# How do I get the nickel depth profile of a silicide film from reflectivities at four energies?

## Question

A model nickel silicide contact film lies under a thin silicon cap on a silicon substrate. The sample is laterally uniform, and the depth $z$ increases into it. Its effective electron density at photon energy $E$ is

$$N(z,E)=n_0(z)+f(E)\,n_a(z).$$

The silicon supplies a real, energy-independent background, taken to be the same in cap, film and substrate, with a surface of width $\sigma$ centred at $z=0$:

$$n_0(z)=\frac{n_s}{2}\left[1+\operatorname{erf}\frac{z}{\sqrt2\,\sigma}\right].$$

The nickel number density $n_a(z)$ equals $n$ in a layer of thickness $d$ centred at depth $z_0$, and is zero elsewhere. The scattering factor of a nickel atom is a scalar with two lines that model the $L_3$ and $L_2$ resonances:

$$f(E)=f_b+\frac{S_3\Gamma}{E-E_{L3}+i\Gamma}+\frac{S_2\Gamma}{E-E_{L2}+i\Gamma}.$$

Its six constants are assumed model values: $f_b$ = 15, $S_3$ = 40, $S_2$ = 20, $E_{L3}$ = 850 eV, $E_{L2}$ = 870 eV and $\Gamma$ = 1 eV. Fields vary as $e^{-i\omega t}$, so absorption means $\operatorname{Im}f<0$.

I have absolute specular reflectivities $R$ for s polarisation at two momentum transfers, $q_1$ = 2 nm$^{-1}$ and $q_2=2q_1$. The grazing angle $\theta$ is reset at each energy to keep $q=2E\sin\theta/(\hbar c)$ fixed. The readings are synthetic, made from this model in the first Born approximation and rounded:

| $j$ | $E_j$ (eV) | $10^6R(q_1)$ | $10^6R(q_2)$ |
|---|---|---|---|
| 1 | 840 | 46.37 | 0.7954 |
| 2 | 849 | 365.89 | 14.2162 |
| 3 | 851 | 699.36 | 24.7375 |
| 4 | 870 | 397.45 | 13.3254 |

All the nickel is known to lie between $z=0$ and $z=2\pi/q_1$ = 3.14 nm. The classical electron radius is $r_e$ = 2.8179 × 10⁻⁶ nm.

1. What do the readings say about the Fourier transforms of $n_0$ and $n_a$, before any profile shape is used?
2. What are $n$, $d$, $z_0$, $n_s$ and $\sigma$?
3. Would any four energies do?

## Answer

At each $q$, four energies give the moduli of both transforms and their relative phase by linear inversion, provided that the four values of $f$ do not lie on one circle or straight line in the complex plane. A common phase remains free at each $q$, and the known form of the background fixes it.

### The Born reflectivity

With vacuum wavenumber $k$, the dielectric function is $1-4\pi r_eN/k^2$. The depth dependence $\psi(z)$ of the s-polarised field then obeys

$$\psi''+\frac{q^2}{4}\psi=4\pi r_eN\psi .$$

The outgoing Green function of the left side is $e^{iq|z-z'|/2}/(iq)$. The first Born approximation replaces $\psi$ on the right by the incident wave $e^{iqz/2}$. Above the sample the scattered wave is then $r\,e^{-iqz/2}$, with

$$r=\frac{4\pi r_e}{iq}\int N(z',E)\,e^{iqz'}\,dz' .$$

The integral over the substrate is defined with a factor $e^{-\epsilon z'}$ and $\epsilon\to0^+$. Define

$$F_0(q)=\int n_0\,e^{iqz}\,dz,\qquad F_a(q)=\int n_a\,e^{iqz}\,dz,$$

both in nm$^{-2}$ and both independent of energy. Then

$$R=|r|^2=K\,|F_0+fF_a|^2,\qquad K=\left(\frac{4\pi r_e}{q}\right)^2. \tag{1}$$

Here $K(q_1)$ = 3.1349 × 10⁻¹⁰ nm$^4$ and $K(q_2)$ = 7.8372 × 10⁻¹¹ nm$^4$, so $R$ is a pure number.

### Part 1: the linear inversion

Write $f=u+iv$ and introduce four real unknowns, each in nm$^{-4}$:

$$A=|F_0|^2,\qquad B=|F_a|^2,\qquad C+iD=F_0^*F_a .$$

The cross term in (1) is $2\operatorname{Re}[(u+iv)(C+iD)]=2uC-2vD$. Each reading therefore gives one linear equation:

$$y_j\equiv\frac{R_j}{K}=A+|f_j|^2B+2u_jC-2v_jD. \tag{2}$$

The coefficients and left sides are:

| $j$ | $u_j$ | $v_j$ | $\lvert f_j\rvert^2$ | $y_j(q_1)$ (nm$^{-4}$) | $y_j(q_2)$ (nm$^{-4}$) |
|---|---|---|---|---|---|
| 1 | 10.3737 | -0.4182 | 107.79 | 1.4792 × 10⁵ | 10149 |
| 2 | -5.9502 | -20.0452 | 437.22 | 1.1672 × 10⁶ | 1.8139 × 10⁵ |
| 3 | 33.9503 | -20.0552 | 1554.83 | 2.2309 × 10⁶ | 3.1564 × 10⁵ |
| 4 | 16.9950 | -20.0998 | 692.83 | 1.2678 × 10⁶ | 1.7003 × 10⁵ |

Let $M$ be the dimensionless matrix with rows $(1,\ |f_j|^2,\ 2u_j,\ -2v_j)$. It is the same at both values of $q$. Its determinant is 1.22 × 10⁶, so $(A,B,C,D)^T=M^{-1}y$. The rows of $M^{-1}$ are the weights with which the four $y_j$ are summed:

| Unknown | $y_1$ | $y_2$ | $y_3$ | $y_4$ |
|---|---|---|---|---|
| $A$ | 1.0199 | 0.46607 | 0.026667 | −0.51264 |
| $B$ | −6.3833 × 10⁻⁶ | 0.0010961 | 0.0014808 | −0.0025704 |
| $C$ | 9.5750 × 10⁻⁵ | −0.027880 | −0.0082023 | 0.035986 |
| $D$ | −0.025342 | −0.0069109 | −0.019249 | 0.051502 |

The moduli and the relative phase follow from

$$|F_0|=\sqrt A,\qquad |F_a|=\sqrt B,\qquad \varphi\equiv\arg F_a-\arg F_0=\arg(C+iD). \tag{3}$$

| Quantity | at $q_1$ | at $q_2$ |
|---|---|---|
| $A$ (nm$^{-4}$) | 1.044 × 10⁵ | 1.615 × 10⁴ |
| $B$ (nm$^{-4}$) | 1323 | 229.1 |
| $C$ (nm$^{-4}$) | −5200 | −1527 |
| $D$ (nm$^{-4}$) | 1.054 × 10⁴ | 1170 |
| $\lvert F_0\rvert$ (nm$^{-2}$) | 323.1 | 127.1 |
| $\lvert F_a\rvert$ (nm$^{-2}$) | 36.37 | 15.14 |
| $\varphi$ (rad) | 2.029 | 2.488 |

The definitions require $C^2+D^2=AB$. The inversion did not impose this relation, so it checks the data against (1). The ratio $(C^2+D^2)/(AB)$ is 1.000 at $q_1$ and 1.000 at $q_2$.

Multiplying both transforms by $e^{i\chi(q)}$, with any real $\chi$, leaves (1) unchanged at every energy. Further energies therefore cannot supply this common phase. The choice $\chi=q\,\delta z$, for example, shifts the whole sample by $\delta z$.

### Part 2: the profile

The derivative of $n_0$ is a Gaussian of area $n_s$ and standard deviation $\sigma$. Integration by parts gives

$$F_0=\frac iq\int n_0'\,e^{iqz}\,dz=\frac{i\,n_s}{q}\,e^{-q^2\sigma^2/2}. \tag{4}$$

Thus $\arg F_0=\pi/2$ whatever the values of $n_s$ and $\sigma$. The phase of the nickel transform is then $\alpha=\varphi+\pi/2$, which gives $\alpha_1$ = 3.600 rad at $q_1$ and $\alpha_2$ = 4.058 rad at $q_2$.

With $F_a$ known at all $q$, Fourier inversion would give a real profile of any shape as $n_a(z)=\pi^{-1}\operatorname{Re}\int_0^\infty F_a\,e^{-iqz}\,dq$. With two values of $q$ we use the stated layer shape, whose transform is

$$F_a=n\int_{z_0-d/2}^{z_0+d/2}e^{iqz}\,dz=\frac{2n}{q}\sin\frac{qd}{2}\;e^{iqz_0}. \tag{5}$$

**Depth.** The known depth range implies $0<q_1d/2<\pi$ and $0<q_1z_0<2\pi$. The sine in (5) is then positive at $q_1$, and the phase has no ambiguity of $2\pi$. Hence $z_0=\alpha_1/q_1$ = 1.80 nm.

**Thickness.** The double-angle formula turns (5) into $F_a(2q_1)/F_a(q_1)=\cos(q_1d/2)\,e^{iq_1z_0}$, so

$$\cos\frac{q_1d}{2}=\frac{|F_a(q_2)|}{|F_a(q_1)|}\,e^{i(\alpha_2-2\alpha_1)}. \tag{6}$$

The right side must be real. The data give $(\alpha_2-2\alpha_1)/\pi$ = -1.00, so the phase factor is $-1$ and the cosine is −0.4162. It follows that $d$ = 2.00 nm. The two moduli alone would also admit the opposite sign of the cosine, and with it a thickness of 1.14 nm. The phases exclude that solution.

**Nickel density.** From (5), $n=q_1|F_a(q_1)|/[2\sin(q_1d/2)]$ = 40.0 nm$^{-3}$. The nickel extends from 0.80 nm to 2.80 nm below the surface and amounts to $nd$ = 80.0 atoms per nm$^2$.

**Background.** Evaluating (4) at both momentum transfers gives

$$\sigma^2=\frac{2}{3q_1^2}\ln\frac{|F_0(q_1)|}{2|F_0(q_2)|},\qquad n_s=q_1|F_0(q_1)|\,e^{q_1^2\sigma^2/2}.$$

The results are $\sigma$ = 0.200 nm and $n_s$ = 700 nm$^{-3}$.

These results belong to the model. Inserted in (1), (4) and (5), the round assumed values $n$ = 40 nm$^{-3}$, $d$ = 2 nm, $z_0$ = 1.8 nm, $n_s$ = 700 nm$^{-3}$ and $\sigma$ = 0.2 nm give all eight readings to the printed digits.

### Part 3: which energies work

$M$ is singular if and only if some real, nonzero vector $(c_0,c_1,c_2,c_3)$ satisfies

$$c_0+c_1(u_j^2+v_j^2)+2c_2u_j-2c_3v_j=0$$

for all four $j$. This is the equation of a circle in the $f$ plane when $c_1\neq0$, and of a straight line when $c_1=0$. Four distinct values of $f$ are therefore not sufficient: they must not share a circle or a line.

A single line on a constant background violates this condition. Put $S_2=0$, $\Delta=E-E_{L3}$ and $f_c=f_b-iS_3/2$. Then

$$f-f_c=\frac{S_3}{2}\,\frac{\Gamma+i\Delta}{\Delta+i\Gamma},$$

and the last fraction has unit modulus. Every energy lands on the circle of radius $a=S_3/2$ about $f_c$.

The relation $C^2+D^2=AB$ does not restore uniqueness in that case. Write (1) as $R=K|F_a|^2|f-w|^2$ with $w=-F_0/F_a=-(C-iD)/B$. For $w\neq f_c$, define the inverse point $w'=f_c+a^2/(w-f_c)^*$. Substituting $f=f_c+ae^{it}$ gives

$$|f-w|=\frac{|w-f_c|}{a}\,|f-w'| .$$

A second pair of amplitudes, with $|F_a'|=|F_a|\,|w-f_c|/a$ and $F_0'=-w'F_a'$, thus has the same reflectivity at every energy. It differs from the first pair unless $w$ lies on the circle. For this film at $q_1$, a single line could not distinguish $|F_a|$ = 36.4 nm$^{-2}$ from 54.7 nm$^{-2}$.

With both lines present, the first three values of $f$ in the table define a circle of radius 20.0. The fourth, taken on the $L_2$ line, lies 3.00 from its centre. It is off the circle, so the inversion in Part 1 is unique.

The recovered amplitudes and a second pair, built as above but from the circle through the first three values of $f$, are compared in the figure through their spectra $R(q_1,E)$, with both lines present. The two curves pass through the first three readings and nearly coincide across the $L_3$ line. They separate at the $L_2$ line, where the second pair gives $10^6R$ = 200 at 870 eV against the reading of 397.

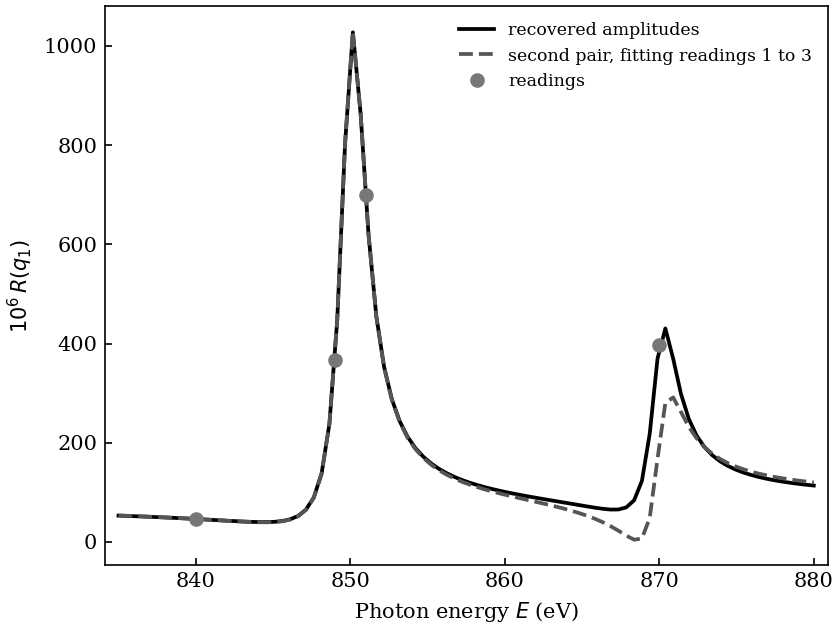

